# Which end gets the larger share? Terminal charges of a pass transistor

## The circuit and the conventions

An n-channel pass transistor connects an input to a hold capacitor $C_H$. The terminal on the capacitor side is called the drain, the one on the input side the source. The switch is on, the capacitor has settled to the input voltage, and so $V_{DS}=0$. Then the gate is ramped down until the channel is empty. How large a voltage step does the drain's share of the channel charge put on the capacitor?

The model rests on these premises:

- The channel has width $W$, length $L$ and constant mobility $\mu$. Position $x$ runs from the source, $x=0$, to the drain, $x=L$.
- The electron charge per area is $-q(x)$ with $q\ge 0$. Its end values are $q(0)=a$ and $q(L)=b$.
- In strong inversion $q=C_{ox}(V_{GS}-V_T-mV)$, where $V$ is the channel potential relative to the source, $V_T$ is the threshold voltage for the given source potential, and $m$ is a constant slope factor. Current flows by drift, and $q=0$ at threshold.
- Terminal currents count as positive when they flow into the transistor. Each is a transport part plus a charging part:

$$i_D=I_T+\frac{dQ_D}{dt},\qquad i_S=-I_T+\frac{dQ_S}{dt}.$$

- The terminal charges $Q_D$ and $Q_S$ are negative and add up to the channel charge $-Q_{ch}$, with $Q_{ch}=W\int_0^L q\,dx$.
- During the ramp, both end potentials in the transistor equations are held at the input voltage. Thus $I_T=0$, and the step asked for is the charging contribution. Overlap capacitances are left out.

The current into the capacitor is $-i_D$. The drain charge goes from $-|Q_D|$ to zero, so

$$\Delta V_H=-\frac{|Q_D|}{C_H}.$$

The model switch has $W=$ 5000 nm, $L=$ 500 nm and a gate oxide 5 nm thick with an assumed relative permittivity of 4. The gate overdrive $V_{ov}=V_{GS}-V_T$ is 0.8 V in the on state, and $C_H$ is 1 pF.

**Stop and predict.** Before reading on, write down the fraction of $Q_{ch}$ that you would give to the drain.

## An attempt that is wrong

> **Warning: this attempt contains an error, and its answer is wrong.**
>
> **(A1)** At $V_{DS}=0$ the channel potential is the same everywhere, so the charge density is uniform: $a=b=C_{ox}V_{ov}$.
>
> **(A2)** The channel charge is $Q_{ch}=WLC_{ox}V_{ov}$, which is 14.2 fC.
>
> **(A3)** Channel charge splits in the ratio 2 to 3, and the drain gets the larger part: $|Q_D|=\tfrac35 Q_{ch}$, which is 8.50 fC.
>
> **(A4)** The hold voltage falls by $|Q_D|/C_H$, which is 8.50 mV.
>
> **Wrong answer: a fall of 8.50 mV.**

## The symptom

**Stop and predict.** Exchange the names "source" and "drain" in this circuit. Which of the four lines can survive the exchange?

At $V_{DS}=0$ the two ends of the channel have the same potential and the same charge density. The model channel also has the same width and mobility throughout. Exchanging the names therefore changes neither the structure nor the bias.

Lines (A1) and (A2) pass, because neither distinguishes the ends. Line (A3) does not. Under the new names it gives three fifths of the charge to the input side, while under the old names it gave three fifths to the capacitor side. Both statements would describe the same transistor in the same state. Together they hand out

$$\tfrac35Q_{ch}+\tfrac35Q_{ch}=\tfrac65Q_{ch}.$$

That is 17.0 fC from a channel that holds 14.2 fC. The terminal charges no longer add up to the channel charge.

## The faulty line

The faulty line is (A3). Line (A4) divides correctly by $C_H$ and passes the error on.

**Stop and predict.** Suppose you repair (A3) by giving the drain the smaller part, two fifths. Does the new line pass the exchange of names?

It fails too. Two fifths for each end make four fifths of $Q_{ch}$, and one fifth is missing. The symmetric state allows one split:

$$|Q_D|=|Q_S|=\tfrac12Q_{ch}.$$

So (A3) hides two mistakes. It uses a ratio that does not belong to $V_{DS}=0$, and it gives the larger part to the drain. The derivation below shows where the ratio 2 to 3 does belong, and which end then has the larger part.

## The mended derivation

### Step 1: find the weight of each charge element

Let $i(x,t)$ be the channel current flowing from drain towards source. Then $i_D=i(L,t)$ and $i_S=-i(0,t)$. Conservation of charge reads

$$\frac{\partial i}{\partial x}=-W\frac{\partial q}{\partial t}.$$

Integrate from $x$ to $L$:

$$i(x,t)=i_D+W\int_x^L\frac{\partial q(x',t)}{\partial t}\,dx'.$$

Now average over the channel. In the double integral, the element at $x'$ is counted for every $x$ between $0$ and $x'$, which gives it the weight $x'/L$. Solving for $i_D$,

$$i_D=\frac1L\int_0^L i\,dx-\frac{d}{dt}\,W\int_0^L\frac{x}{L}\,q\,dx.$$

The first term is the transport part. Drift gives $i=\mu Wq\,\partial V/\partial x$, and the linear charge law gives $\partial V/\partial x=-(mC_{ox})^{-1}\partial q/\partial x$. Hence

$$I_T=\frac{\mu W}{2mC_{ox}L}\,(a^2-b^2),$$

which depends on the end values alone and vanishes for $a=b$. The second term is the charging part, so

$$|Q_D|=W\int_0^L\frac{x}{L}\,q\,dx,\qquad |Q_S|=W\int_0^L\Bigl(1-\frac{x}{L}\Bigr)q\,dx.$$

The source expression follows from $|Q_S|=Q_{ch}-|Q_D|$.

**Stop and predict.** For $V_{DS}>0$ the density $q$ falls from source to drain. Is the drain's fraction then above or below one half?

Divide $|Q_D|$ by the channel charge:

$$f_D=\frac{|Q_D|}{Q_{ch}}=\frac{1}{L}\,\frac{\int_0^L x\,q\,dx}{\int_0^L q\,dx}.$$

The right side is the mean position of the channel charge in units of $L$. If $q$ falls towards the drain, the mean position lies on the source side of the middle, and $f_D<\tfrac12$. The drain has the smaller part.

### Step 2: find the charge profile

The quasi-static premise now enters: at each instant, $q(x)$ is the steady profile that belongs to the momentary values $a$ and $b$. In the steady state $i$ does not depend on $x$, so $q\,dq/dx$ is constant. Therefore $q^2$ is linear in $x$:

$$q^2=a^2-(a^2-b^2)\frac{x}{L}.$$

### Step 3: integrate over charge density

For $a\ne b$, use $q$ as the variable:

$$\frac{x}{L}=\frac{a^2-q^2}{a^2-b^2},\qquad dx=-\frac{2Lq\,dq}{a^2-b^2}.$$

The minus sign reverses the limits, and the channel charge becomes

$$Q_{ch}=\frac{2WL}{a^2-b^2}\int_b^a q^2\,dq=\frac23WL\,\frac{a^2+ab+b^2}{a+b}.$$

The drain charge has one more factor $x/L$:

$$|Q_D|=\frac{2WL}{(a^2-b^2)^2}\int_b^a(a^2-q^2)\,q^2\,dq
=\frac{2WL}{15}\,\frac{2a^5-5a^2b^3+3b^5}{(a^2-b^2)^2}.$$

**Stop and predict.** The denominator contains $(a-b)^2$, yet the charge must stay finite as $b\to a$. What must the numerator contain?

It must contain the same factor, and it does:

$$2a^5-5a^2b^3+3b^5=(a-b)^2(2a^3+4a^2b+6ab^2+3b^3).$$

After cancellation,

$$\boxed{|Q_D|=\frac{2}{15}WL\,\frac{2a^3+4a^2b+6ab^2+3b^3}{(a+b)^2}}$$

Subtracting this from $Q_{ch}$ gives

$$|Q_S|=\frac{2}{15}WL\,\frac{3a^3+6a^2b+4ab^2+2b^3}{(a+b)^2}.$$

This is the drain formula with $a$ and $b$ exchanged. The pair passes the exchange of names at every bias, provided the end densities are exchanged along with the names.

### Step 4: follow the split from one limit to the other

With $r=b/a$, the drain's fraction is

$$f_D(r)=\frac{2+4r+6r^2+3r^3}{5(1+r)(1+r+r^2)}.$$

**Stop and predict.** Evaluate this at $r=1$ and at $r=0$ before you look at the table.

| State | $r$ | $\lvert Q_D\rvert$ | $Q_{ch}$ | $f_D$ |
|---|---|---|---|---|
| $V_{DS}=0$ | 1 | $\tfrac12WLa$ | $WLa$ | $\tfrac12$ |
| Saturation, $b=0$ | 0 | $\tfrac{4}{15}WLa$ | $\tfrac23WLa$ | $\tfrac25$ |

The first row also follows without the change of variable, which needs $a\ne b$: for uniform $q=a$, the integral of $x/L$ over the channel is $L/2$.

Between the limits, the derivative is

$$\frac{df_D}{dr}=\frac{r\,(4+7r+4r^2)}{5(1+r)^2(1+r+r^2)^2},$$

which is positive for $r>0$. As $V_{DS}$ grows from zero to saturation, $r$ falls from 1 to 0, and the drain's part falls steadily from one half to two fifths.

This locates the ratio 2 to 3. It belongs to saturation, where the drain has 40 percent and the source 60 percent. No bias with $0\le b\le a$ gives the drain three fifths.

## The size of the error in the sample-and-hold circuit

Line (A3) is replaced by

$$|Q_D|=\tfrac12WLC_{ox}V_{ov}.$$

**Stop and predict.** The wrong fraction exceeds the right one by one tenth of $Q_{ch}$. By what percentage is the voltage step overestimated?

The reference for a relative error is the correct step, so

$$\frac{\tfrac35-\tfrac12}{\tfrac12}=\frac15.$$

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Drain's fraction of $Q_{ch}$ | $\tfrac35$ | $\tfrac12$ |
| $\lvert Q_D\rvert$ in fC | 8.50 | 7.08 |
| Fall of the hold voltage in mV | 8.50 | 7.08 |

**The correct charging contribution is a fall of 7.08 mV.** The attempt overestimates the fall by 1.42 mV, or 20 percent. In symbols the excess is

$$\frac{Q_{ch}}{10\,C_H}=\frac{WLC_{ox}V_{ov}}{10\,C_H}.$$

The relative error does not depend on the dimensions, the oxide, the overdrive or the capacitor, because all of them cancel in the ratio. The millivolt values belong to the model switch with its assumed permittivity.

In saturation, giving three fifths to the drain would be a larger relative error. The correct part there is two fifths, so the drain charge would be too large by one half of its correct value.

## Two checks to do yourself

**Check 1: a swapped weight.** Suppose someone writes $1-x/L$ in the integral for the drain. Will a test at $V_{DS}=0$ reveal it?

*Answer.* No. The swapped weight turns the drain formula into the source formula, and for $a=b$ the two agree. A test at $b=0$ does reveal it: the drain then receives three fifths instead of two fifths. The two limits guard against different mistakes. Equal ends expose a saturation ratio used at $V_{DS}=0$, and an empty drain end exposes interchanged terminals.

**Check 2: a point in between.** Let $mV_{DS}$ be half the overdrive. First predict whether the drain's fraction lies nearer to one half or to two fifths, then calculate it.

*Answer.* The charge law gives $b=a/2$, so $r=\tfrac12$. The formula gives a drain fraction of 44.8 percent, and the source has the remaining 55.2 percent. The drain's fraction lies slightly nearer to two fifths.

The two shares start together at one half and move apart as $V_{DS}$ grows, until the source has three fifths and the drain two fifths at saturation. The curves give each terminal's fraction of $Q_{ch}$ against $mV_{DS}/V_{ov}=1-r$, the only parameter that enters, and the vertical line marks the bias of this check.

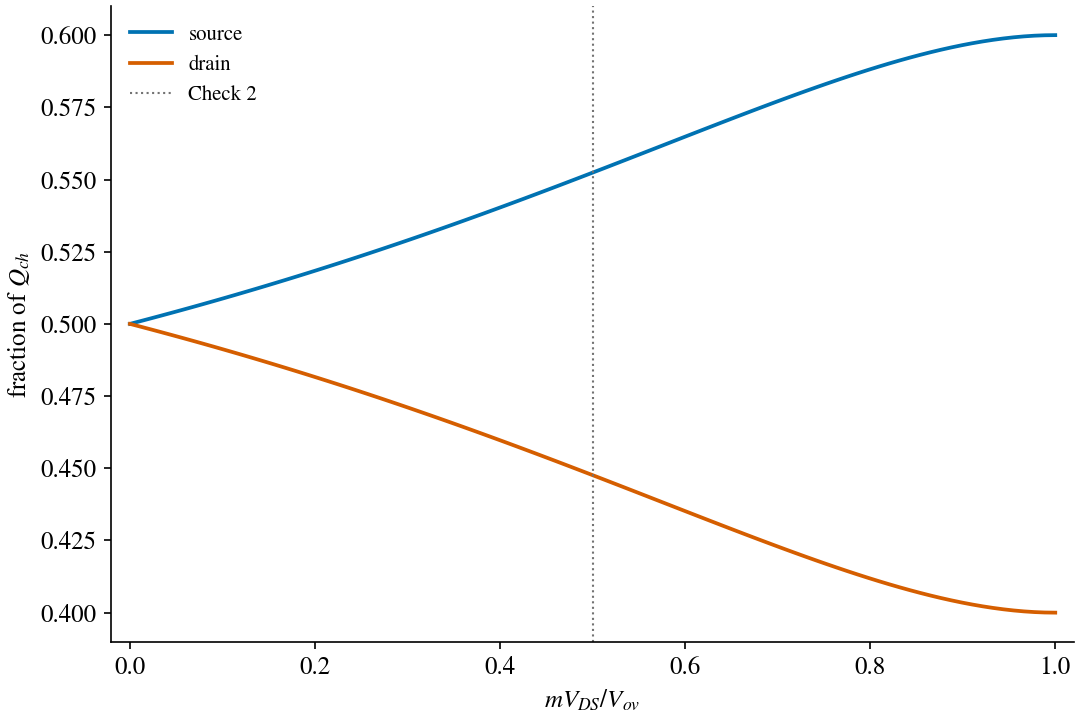

